Dear Ines,

The voltage that a plasma puts on a gate through a copper antenna follows from one charge balance. Below I derive it, show that it has one stable solution, work out its limits, and solve it for a model hafnium dioxide gate stack.

1. Premises and signs

The antenna, its wiring and the gate form one conductor at a single voltage V, measured from the substrate. A flat copper area Sa faces the plasma, and the gate covers an area Sg of the oxide. The antenna ratio is A = Sa/Sg. Steady current leaves the conductor for the substrate through the gate oxide and by no other path.

Three current densities enter, all counted as positive numbers:

Ji is the ion current per exposed area, carrying positive charge to the copper.
Je is the electron current per exposed area, carrying negative charge to the copper.
Jox is the current per gate area, flowing from gate to substrate.

The premises about the plasma are these. The plasma potential relative to the substrate is fixed, and the antenna does not disturb it; section 8 lets it oscillate. Ji does not depend on V in the range 0 ≤ V ≤ Vf, where Vf is the local floating potential defined in section 3. At the sheath edge, the electrons moving towards the copper have a half-Maxwellian velocity distribution. They cross the sheath without collisions, the potential falls monotonically towards the copper, and each electron that arrives is absorbed. No electrons are emitted from the copper, and no negative ions reach it.

The oxide is described by a function Jox(V) that is continuous, strictly increasing and zero at V = 0. It does not change during the exposure.

The electron temperature is written in volts: Te = kθ/e, where θ is the temperature in kelvin, k is Boltzmann's constant and e is the elementary charge.

2. The electron current

The electrostatic potential just outside the copper differs from V by a constant, which contains the copper work function. Let Vp be the value of V at which this outside potential equals the potential at the sheath edge. The constant is then absorbed in Vp, and for V < Vp an electron has to climb a barrier e(Vp − V).

Let v be the velocity component towards the copper and m the electron mass. For v > 0 the distribution at the sheath edge is

f(v) = n √[m/(2π e Te)] exp[−m v²/(2 e Te)],

where n sets its magnitude. An electron arrives if m v²/2 ≥ e(Vp − V), so the lower limit of the flux integral is v₀ = √[2e(Vp − V)/m]:

Je = e ∫ v f(v) dv, from v₀ to ∞.

Substitute q = m v²/(2 e Te). Then v dv = (e Te/m) dq, and the lower limit becomes q₀ = (Vp − V)/Te. The integral of exp(−q) from q₀ to ∞ is exp(−q₀), which gives

Je = Je0 exp[(V − Vp)/Te], with Je0 = e n √[e Te/(2π m)].   (1)

Raising the conductor voltage lowers the barrier and admits more electrons.

3. The local floating potential

Define Vf as the voltage at which the exposed copper draws no net current from the plasma, Je(Vf) = Ji. Equation (1) gives

Vf = Vp − Te ln(Je0/Ji).   (2)

I take Ji < Je0, so that Vf lies below Vp and equation (1) holds throughout 0 ≤ V ≤ Vf. I also take Vf > 0: at this place on the wafer, an isolated antenna would float above the substrate.

Dividing Je(V) by Je(Vf) = Ji removes both Je0 and Vp:

Je = Ji exp[(V − Vf)/Te].   (3)

The work function has dropped out as well. Once Vf is stated as a conductor voltage relative to the substrate, no separate contact correction is needed.

4. Charge balance

Let c > 0 be the differential capacitance of the whole conductor to its surroundings, divided by the gate area Sg. Charge conservation reads

Sg c dV/dt = Sa (Ji − Je) − Sg Jox(V).

Divide by Sg and insert equation (3):

c dV/dt = A Ji {1 − exp[(V − Vf)/Te]} − Jox(V).   (4)

In the steady state the left side vanishes:

Jox(V) = A Ji {1 − exp[(V − Vf)/Te]}.   (5)

This is the antenna current balance. The factor A appears because the plasma current is collected over Sa and leaves through Sg.

5. One solution, and a stable one

Call the right side of equation (4) G(V). The plasma term decreases strictly with V, and −Jox(V) does too, so G decreases strictly. At the ends of the interval

G(0) = A Ji [1 − exp(−Vf/Te)] > 0,
G(Vf) = −Jox(Vf) < 0.

G is continuous, so it has one zero between 0 and Vf. Below that zero G is positive and V rises; above it G is negative and V falls. A conductor that starts at V = 0 therefore charges monotonically towards the solution of equation (5).

For a small deviation δ from the steady voltage, let g = dJox/dV be the differential conductance per gate area, and let

x = exp[(V − Vf)/Te],

both taken at the steady voltage. Expanding equation (4) to first order gives c dδ/dt = −(g + A Ji x/Te) δ. The deviation decays exponentially with the time constant

τ = c/(g + A Ji x/Te).   (6)

The oxide and the plasma both help to restore the steady voltage, and their conductances add.

6. Leaky and blocking oxides

Write Jox(V) = λ j(V), with a fixed function j and a number λ > 0 that measures how leaky the oxide is. Hold A, Ji, Vf and Te fixed.

Leaky limit, λ → ∞. Equation (5) implies λ j(V) < A Ji, hence j(V) < A Ji/λ. The right side tends to zero, and j is strictly increasing from j(0) = 0, so V → 0. Putting this into the plasma side of equation (5) gives

Jox → A Ji [1 − exp(−Vf/Te)].   (7)

If Vf is also several times Te, the bracket approaches 1 and the gate carries nearly the full collected ion current, Jox ≈ A Ji. If Vf is comparable with Te, the electrons still cancel part of the ion current, even with the gate held at the substrate potential.

How many Te are needed follows from equation (5) at any V. The gate current reaches the fraction 1 − η of A Ji when

Vf − V = Te ln(1/η).   (8)

For η = 1/20 the difference Vf − V has to be 3.00 Te. It is this difference that counts, so a gate that has charged up needs a correspondingly larger Vf.

Blocking limit, λ → 0. Since V < Vf, equation (5) gives

1 − exp[(V − Vf)/Te] = λ j(V)/(A Ji) < λ j(Vf)/(A Ji).

The right side tends to zero, so V → Vf. Expanding the exponential to first order gives the approach to the limit:

Vf − V ≈ Te Jox(Vf)/(A Ji).   (9)

The two limits also supply two ceilings. Because 0 < V < Vf, every steady state obeys

Jox < A Ji [1 − exp(−Vf/Te)] and Jox < Jox(Vf).   (10)

The first ceiling is set by the current that the antenna can supply, the second by the voltage that the plasma can supply.

7. What a series of antenna ratios tells you

Solve equation (5) for the antenna ratio:

A = Jox(V) / (Ji {1 − exp[(V − Vf)/Te]}).

As V goes from 0 to Vf, the numerator rises and the denominator falls to zero, so A rises from 0 without bound. A larger antenna therefore gives a larger gate voltage, which approaches Vf and does not pass it.

For the slope of a log-log plot, let Jox be differentiable with g > 0, and vary A in equation (5) at fixed Ji, Vf and Te:

g dV = Jox dA/A − (A Ji x/Te) dV.

Collect the terms in dV and use dJox = g dV:

d ln Jox/d ln A = g/(g + A Ji x/Te).   (11)

The slope lies between 0 and 1. It is near 1 when the oxide conductance g dominates the sum, and the gate current then grows in proportion to the antenna. It is near 0 when the plasma term dominates, and the gate current then hardly changes with the antenna ratio.

An ohmic oxide, Jox = gV with constant g, allows a closed solution. Let u = V/Te, f = Vf/Te and r = A Ji/(g Te). Equation (5) becomes u = r[1 − exp(u − f)]. With y = r − u this reads y = r exp(r − f) exp(−y), or y exp(y) = r exp(r − f). The solution is the principal branch W of the Lambert function, defined by W(z) exp[W(z)] = z:

V = Te {r − W[r exp(r − f)]}.   (12)

A perfectly blocking oxide, Jox = 0, allows the charging curve to be written down for constant c. Set w = exp[(Vf − V)/Te] and τb = c Te/(A Ji). Equation (4) turns into dw/dt = −(w − 1)/τb, which is linear. Starting from V = 0 at t = 0,

V(t) = Vf − Te ln{1 + [exp(Vf/Te) − 1] exp(−t/τb)}.   (13)

This curve starts at zero and ends at Vf. A larger antenna ratio at the same c shortens the charging time in proportion.

8. An oscillating plasma potential

Suppose that a bias generator makes the plasma potential oscillate relative to the substrate, so that Vp in equation (1) is replaced by Vp + V1 cos(ωt). Take V as constant over a cycle, Je0 as constant, and the electron transit through the sheath as short compared with the period. Let Ji be the cycle average of the ion current density, again independent of V. Require Vf ≤ Vp − V1 with V1 > 0, so that the barrier does not become negative at any moment.

The cycle average of exp[−(V1/Te) cos(ωt)] is I₀(V1/Te), where I₀ is the modified Bessel function of order zero. The mean electron current is therefore

⟨Je⟩ = Je0 I₀(V1/Te) exp[(V − Vp)/Te].

Its dependence on V is the same as in equation (1). Defining Vf by ⟨Je⟩ = Ji reproduces equations (3) and (5) for the averaged currents, with

Vf = Vp − Te ln(Je0/Ji) − Te ln I₀(V1/Te).   (14)

The exponent has zero mean and is not constant, so by Jensen's inequality I₀(V1/Te) > 1. At fixed Vp, Je0 and Ji, the oscillation lowers the local floating potential and leaves the form of the balance intact.

9. A copper antenna on a hafnium dioxide gate stack

Take a copper antenna with A = 1000 and an ion current density Ji = 0.001 A/cm², exposed for 10 s. The plasma potential is steady. The remaining parameters are assumed, so the results belong to this model and not to a measured stack:

electron temperature Te = 3 V (assumed)
local floating potential Vf = 6 V (assumed)
plasma potential Vp = 21 V (assumed)
capacitance per gate area c = 5 × 10⁻⁶ F/cm² (assumed)

For the leakage of the hafnium dioxide stack I assume the law

Jox(V) = J0 sinh(V/V0),

with assumed constants J0 = 0.001 A/cm² and V0 = 0.5 V. It is continuous, strictly increasing and zero at V = 0, as section 1 requires. Equation (2) fixes the matching electron current density at zero barrier, Je0 = 0.148 A/cm².

The balance to be solved is

J0 sinh(V/V0) = A Ji {1 − exp[(V − Vf)/Te]}.

Its root between 0 and Vf is

V = 3.51 V, with Jox = 0.563 A/cm².

The collected ion current, referred to the gate area, is A Ji = 1 A/cm². The gate carries the fraction 0.563 of it, and electrons arriving at the antenna cancel the remaining fraction x = 0.437.

The ceilings in (10) are 0.865 A/cm² from the antenna supply and 81.4 A/cm² from the oxide law at Vf. The solution lies below both, and the antenna supply is the tighter of the two.

The differential conductance is g = (J0/V0) cosh(V/V0) = 1.13 A/(V cm²). Equation (11) then gives a log-log slope of 0.886: a 1 percent larger antenna ratio raises the gate current by about 0.89 percent.

The plot below shows the steady gate current density against the antenna ratio, together with the two ceilings in (10), for the same oxide law and fixed Ji = 0.001 A/cm², Te = 3 V and Vf = 6 V. At small A the current runs just below the antenna-supply ceiling and grows almost in proportion to A; at large A it levels off towards the oxide ceiling. The example, at A = 1000, lies before this levelling-off, where a larger antenna still raises the gate current strongly.

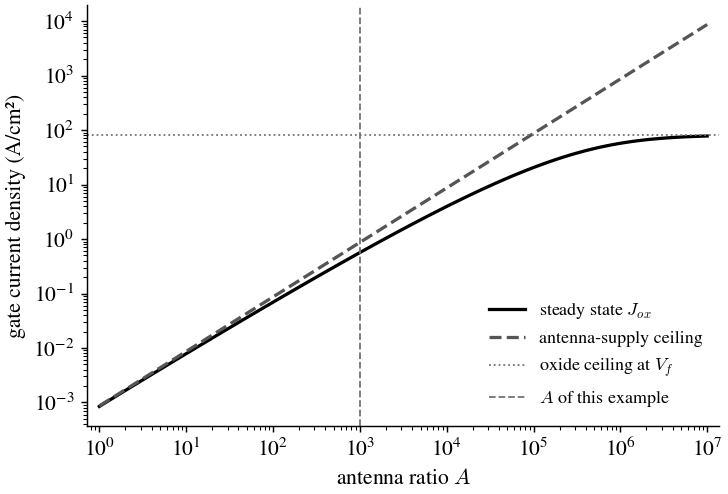

Equation (6) gives a relaxation time of 3.93 × 10⁻⁶ s, which is shorter than the exposure. At the steady current density, the charge passed through the oxide during the exposure is Jox t = 5.63 C/cm².

With best wishes,
Martin